# Stretching H₂ and tightening its orbitals: the response of the Boys function

**Lecturer:** Work in atomic units, with two nuclei $A$ and $B$ of unit charge a distance $R$ apart. Each carries one function $\chi=\sum_{i=1}^3 c_i g_i$, made of normalised primitives $g_i=(2\alpha_i/\pi)^{3/4}e^{-\alpha_i r^2}$, where $r$ is measured from that nucleus and $\alpha_i=\zeta^2\bar\alpha_i$. The STO-3G parameters are our given inputs:

| Primitive | $\bar\alpha_i$ | $c_i$ |
|---|---|---|
| tight | 2.227660 | 0.154329 |
| middle | 0.405771 | 0.535328 |
| diffuse | 0.109818 | 0.444635 |

We assume $R=$ 1.4 bohr and $\zeta=$ 1.24, so the numbers below belong to this model. How do the electron–nucleus attraction integrals respond when $R$ or $\zeta$ is multiplied by $\lambda=$ 1.1?

**Student:** Those are three-dimensional integrals with a Coulomb singularity. How can I predict anything without doing them?

## One function behind the integrals

**Lecturer:** Reduce them first. By the Gaussian product theorem, two primitives with exponents $\alpha,\beta$ on centres a distance $D$ apart multiply to $S$ times the unit charge cloud $(p/\pi)^{3/2}e^{-p|\mathbf r-\mathbf P|^2}$. Here $p=\alpha+\beta$, $\mathbf P$ is the mean of the centres weighted by their exponents, and the overlap is

$$S=\left(\frac{2\sqrt{\alpha\beta}}{p}\right)^{3/2}e^{-\alpha\beta D^2/p}.$$

The attraction to a nucleus at distance $\ell$ from $\mathbf P$ is $V=-S\phi$, where $\phi$ is the potential of the cloud. Insert $1/r=(2/\sqrt\pi)\int_0^\infty e^{-u^2r^2}du$, with $r$ now measured from the attracting nucleus, and integrate over space:

$$\phi=\frac{2}{\sqrt\pi}\int_0^\infty\left(\frac{p}{p+u^2}\right)^{3/2}\exp\left(-\frac{pu^2\ell^2}{p+u^2}\right)du .$$

The substitution $t^2=u^2/(p+u^2)$ gives

$$\phi=2\sqrt{\frac p\pi}\,F_0(x),\qquad x=p\ell^2,\qquad F_n(x)=\int_0^1t^{2n}e^{-xt^2}dt ,$$

which defines the Boys function for $n=0,1,2,\dots$ and $x\ge0$. Since $\mathbf P$ lies on the segment between the nuclei, $\ell\le R$. Our starting arguments therefore run from 0 to 13.4, the value for two tight primitives on one nucleus attracted by the other. All lie below 14.

**Student:** That replaces one integral by another.

**Lecturer:** This one has closed forms. For $x>0$, put $v=xt^2$ and use the lower incomplete gamma function $\gamma(a,x)=\int_0^x v^{a-1}e^{-v}dv$. For $n=0$, put $y=\sqrt x\,t$ instead and use $\operatorname{erf}z=(2/\sqrt\pi)\int_0^ze^{-y^2}dy$:

$$F_n(x)=\frac{\gamma(n+\frac12,x)}{2x^{n+1/2}},\qquad F_0(x)=\frac12\sqrt{\frac\pi x}\operatorname{erf}\sqrt x .$$

Alternatively, expand the exponential and integrate term by term:

$$F_n(x)=\sum_{k=0}^\infty\frac{(-x)^k}{k!\,(2n+2k+1)}=\frac{M(n+\frac12,n+\frac32,-x)}{2n+1}.$$

The confluent hypergeometric function is $M(a,b,z)=\sum_k (a)_kz^k/[(b)_k\,k!]$, with $(a)_k=a(a+1)\cdots(a+k-1)$ and $(a)_0=1$. The last equality uses $(n+\frac12)_k/(n+\frac32)_k=(2n+1)/(2n+2k+1)$.

**Student:** That series alternates, so I cannot read a trend from it.

**Lecturer:** Apply Kummer's transformation, $M(a,b,-x)=e^{-x}M(b-a,b,x)$. Here $b-a=1$ and $(1)_k=k!$, so

$$F_n(x)=\frac{e^{-x}M(1,n+\frac32,x)}{2n+1}=e^{-x}\sum_{k=0}^\infty\frac{(2x)^k}{(2n+1)(2n+3)\cdots(2n+2k+1)} .$$

Every term is positive. Now differentiate the defining integral to get $F_n'=-F_{n+1}$, and integrate the $t$-derivative of $t^{2n+1}e^{-xt^2}$ from 0 to 1 to get $e^{-x}=(2n+1)F_n-2xF_{n+1}$. Together they give the logarithmic slope

$$\frac{d\ln F_n}{d\ln x}=-\left(n+\tfrac12\right)(1-w_n),\qquad w_n(x)=\frac{e^{-x}}{(2n+1)F_n(x)}=\frac1{M(1,n+\frac32,x)} .$$

The positive series makes $M(1,n+\frac32,x)$ rise steadily from 1 without bound. Hence $w_n$ falls steadily from 1 towards 0, and the predictions follow from that. Write $w$ for $w_0$.

## First change: stretch the bond

**Lecturer:** Take two equal primitives on $A$, attracted by $B$. Then $S=1$, $\ell=R$ and $x=2\alpha_iR^2$. Multiply $R$ by $\lambda$ at fixed $\zeta$.

**Student:** The argument grows to $\lambda^2x$, and there is a factor $e^{-x}$ in front of your series. I predict that the tight pair loses most of its attraction.

**Lecturer:** The series grows too. Since $x\propto R^2$,

$$\frac{\partial\ln\phi}{\partial\ln R}=-(1-w),$$

which lies between $-1$ and 0. Each attraction weakens, but by less than the fraction $1-1/\lambda$, or 9.09 %. The tight pair has the smallest $w$ and comes closest to that limit. Because $w$ falls during the stretch, the slopes at the start and at the end bracket the result:

$$\lambda^{-[1-w(\lambda^2x)]}<\frac{F_0(\lambda^2x)}{F_0(x)}<\lambda^{-[1-w(x)]} .$$

Compare these two estimates of the change in $F_0$, and thus in $\phi$, with the error-function formula:

| Pair | $x$ | $F_0(x)$ | $w(x)$ | From initial slope (%) | From final slope (%) | Calculated (%) |
|---|---|---|---|---|---|---|
| diffuse | 0.662 | 0.817 | 0.631 | -3.45 | -4.01 | -3.73 |
| middle | 2.45 | 0.551 | 0.157 | -7.72 | -8.20 | -7.97 |
| tight | 13.4 | 0.242 | 6.10 × 10⁻⁶ | -9.09 | -9.09 | -9.09 |

**Student:** Then where has the Gaussian decay gone?

**Lecturer:** Into the departure from Coulomb's law. The error-function form gives $\phi=\operatorname{erf}(\sqrt x)/R$. For the tight pair, $1-\operatorname{erf}\sqrt x$ is 2.19 × 10⁻⁷, so its potential differs from the point-charge value $1/R$ by that fraction.

## Second change: tighten the orbitals

**Lecturer:** Restore $R$ and multiply $\zeta$ by $\lambda$, for the same pairs.

**Student:** The argument is proportional to $\zeta^2R^2$. It again becomes $\lambda^2x$, so the attraction weakens by the same amounts.

**Lecturer:** $F_0$ falls by the same amounts, but the prefactor $2\sqrt{p/\pi}$ is proportional to $\zeta$. Therefore

$$\frac{\partial\ln\phi}{\partial\ln\zeta}=1-(1-w)=w>0 .$$

The sign reverses, and so does the ranking: the diffuse pair now responds most. The potential is multiplied by a factor between $\lambda^{w(\lambda^2x)}$ and $\lambda^{w(x)}$. A cloud centred on the attracting nucleus has $x=0$ and $w=1$, and gains the full factor $\lambda$. For our three pairs the changes in $\phi$ are:

| Pair | From initial slope (%) | From final slope (%) | Calculated (%) |
|---|---|---|---|
| diffuse | 6.20 | 5.59 | 5.90 |
| middle | 1.51 | 0.979 | 1.23 |
| tight | 5.81 × 10⁻⁵ | 3.81 × 10⁻⁶ | 2.07 × 10⁻⁵ |

**Student:** For the tight pair the initial slope overshoots by a factor of 2.8. In the first change it worked for that same pair.

**Lecturer:** There the slope was $-(1-w)$, close to $-1$ throughout. Here it is $w$ itself, and

$$w=\frac{2\sqrt{x/\pi}\;e^{-x}}{\operatorname{erf}\sqrt x}$$

contains your exponential. For the tight pair it falls by a factor of 15 across the step. The bracket is correspondingly wide, and the calculated value lies inside it.

## Third change: tighten with the primitives on different atoms

**Student:** At least the sign is settled: tighter orbitals strengthen the attraction integrals.

**Lecturer:** That conclusion used a constant overlap. Put one primitive on $A$ and an equal one on $B$, attracted by $A$. Now $p=2\alpha_i$ and $\ell=R/2$, so $x=\alpha_iR^2/2$ and $S=e^{-x}$. The overlap adds a term to the slope:

$$\frac{\partial\ln|V|}{\partial\ln\zeta}=w(x)-2x .$$

This starts at 1 and decreases without bound, so it has a single zero, at $x_*=$ 0.384. Below $x_*$ the gain in potential wins, and above it the loss of overlap wins.

The diffuse pair moves from $x=$ 0.165 to 0.200, staying below $x_*$, so it must gain. The other two start above $x_*$ and must lose. Since the slope decreases along the step, its initial value gives an upper bound on each signed change. The full factor multiplying $|V|$ is

$$\lambda\,e^{-(\lambda^2-1)x}\,\frac{F_0(\lambda^2x)}{F_0(x)} .$$

| Pair | $x$ | $w-2x$ | From initial slope (%) | Calculated (%) |
|---|---|---|---|---|
| diffuse | 0.165 | 0.564 | 5.5 | 5.1 |
| middle | 0.611 | −0.568 | -5.3 | -6.6 |
| tight | 3.36 | −6.64 | -46.9 | -50.3 |

**Student:** But the Hamiltonian matrix contains contracted functions. With both signs present, what survives the sum over nine pairs?

**Lecturer:** All $c_i$ are positive, so the nine terms have the same sign. The logarithmic slope of their sum is then the mean of their slopes, weighted by $c_ic_jS\phi$.

For $V_{AA}=-\langle\chi_A|r_B^{-1}|\chi_A\rangle$, with $r_B$ the distance from $B$, the overlaps do not depend on $\zeta$. Each slope is $w(pR^2)$, so $|V_{AA}|$ must grow by a factor between 1 and $\lambda$. The mean slope is 0.265 at the start and 0.215 at the end, and the calculated change is 2.31 %.

For $V_{AB}=-\langle\chi_A|r_A^{-1}|\chi_B\rangle$, with exponent $\alpha$ on $A$ and $\beta$ on $B$, we have $\ell=\beta R/p$. Each slope is

$$w\!\left(\frac{\beta^2R^2}{p}\right)-\frac{2\alpha\beta R^2}{p}.$$

These have both signs, so the weights decide. The mean is −0.0973 at the start and −0.255 at the end, which leads us to expect a loss. The calculated change in $|V_{AB}|$ is -1.65 %.

**Student:** Must I repeat both sums for the stretched bond?

**Lecturer:** No. Both $S$ and $x$ depend on $\zeta$ and $R$ through the product $\zeta R$, and the prefactor supplies one power of $\zeta$. Each integral thus has the form $\zeta f(\zeta R)$, and its factor under stretching is its factor under tightening divided by $\lambda$. Stretching changes $|V_{AA}|$ by -6.99 % and $|V_{AB}|$ by -10.59 %. The second loss exceeds the limit found in the first change, because the overlap now falls as well.

## Fourth change: raise the order

**Lecturer:** Return to two equal primitives on $A$ and stretch the bond, but follow $F_1$. It gives the field with which the cloud pulls on nucleus $B$:

$$\mathcal E=-\frac{\partial\phi}{\partial\ell}=4p\ell\sqrt{\frac p\pi}\,F_1(x),\qquad \ell=R .$$

**Student:** The slope of $\ln F_n$ against $\ln x$ is $-xF_{n+1}/F_n$. The Cauchy–Schwarz inequality on the defining integral gives $F_1^2<F_0F_2$, so $F_1$ falls by a larger fraction than $F_0$. The pull must weaken for all three pairs.

**Lecturer:** Your statement about $F_1$ holds. Its slope against $\ln R$ is $-3(1-w_1)$, so it loses less than $1-\lambda^{-3}$, or 24.9 %. The field, however, has an extra factor $\ell$:

$$\frac{\partial\ln\mathcal E}{\partial\ln R}=3w_1-2 .$$

It grows wherever $w_1>2/3$. The diffuse pair meets that condition at both ends of the step, and hence throughout. The other two start below $2/3$, so their fields must fall. The incomplete gamma form gives:

| Pair | $w_1(x)$ | $w_1(\lambda^2x)$ | Change in $F_1$ (%) | Change in $\mathcal E$ (%) |
|---|---|---|---|---|
| diffuse | 0.756 | 0.710 | -7.3 | 1.9 |
| middle | 0.304 | 0.225 | -19.0 | -10.9 |
| tight | 5.46 × 10⁻⁵ | 4.33 × 10⁻⁶ | -24.9 | -17.4 |

**Student:** How can moving the nucleus away make the pull stronger?

**Lecturer:** By Gauss's law, $\mathcal E=Q/R^2$, where $Q$ is the part of the unit cloud inside radius $R$. Comparing with our expression for the field,

$$Q=\frac{4x^{3/2}}{\sqrt\pi}F_1(x)=\frac{2}{\sqrt\pi}\,\gamma\!\left(\tfrac32,x\right).$$

For the diffuse pair $Q=$ 0.277, so most of the cloud lies farther from $A$ than nucleus $B$ does. The stretch raises $Q$ to 0.341, a gain of 23.3 %, while $R^2$ grows by 21.0 %. The enclosed charge grows faster than $R^2$, so the pull increases even as the potential falls.

The argument $x=pR^2$ alone fixes the three logarithmic slopes plotted here for two equal primitives on $A$; the vertical lines mark our pairs at $R=$ 1.4 bohr and $\zeta=$ 1.24. As $x$ grows, the slopes approach their point-charge values: 0 for the potential under tightening, $-1$ for the potential under stretching, and $-2$ for the field under stretching. Only the field's slope changes sign, and it does so between the diffuse pair at $x=$ 0.662 and the middle pair at $x=$ 2.45.

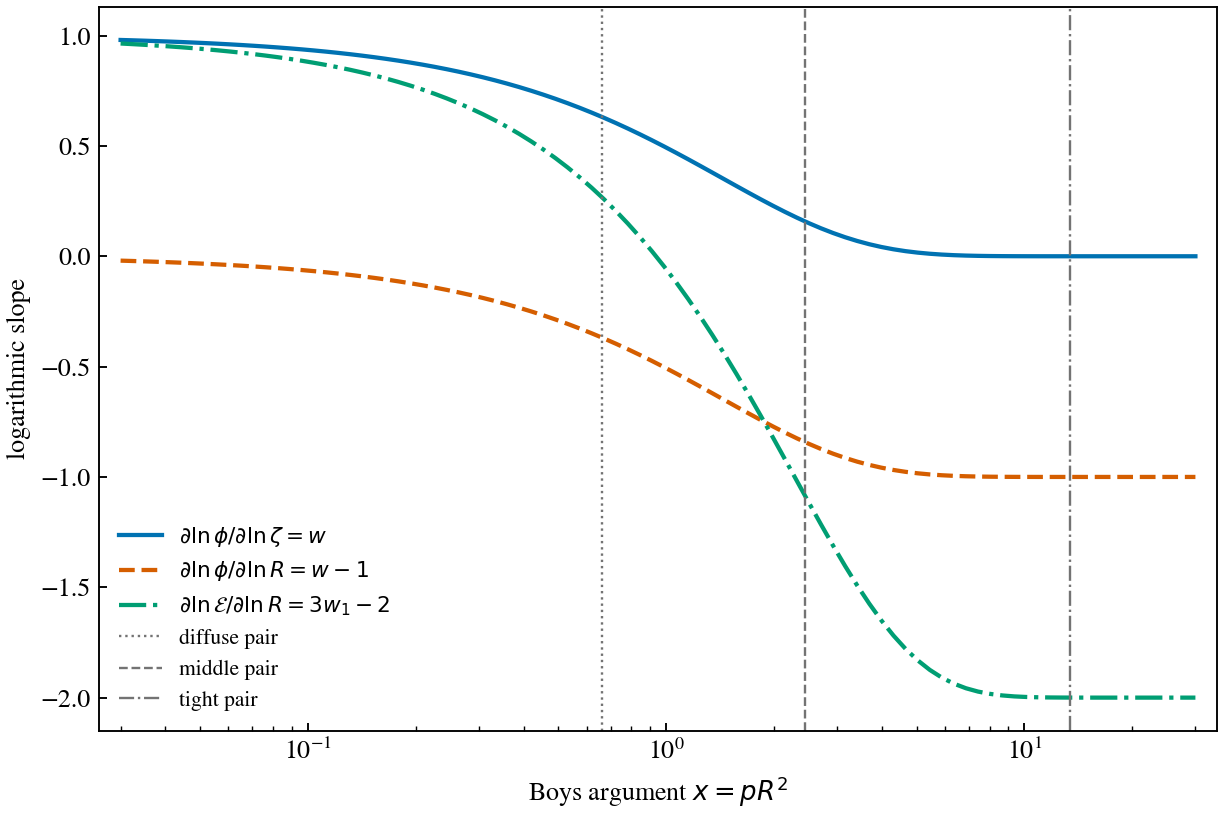

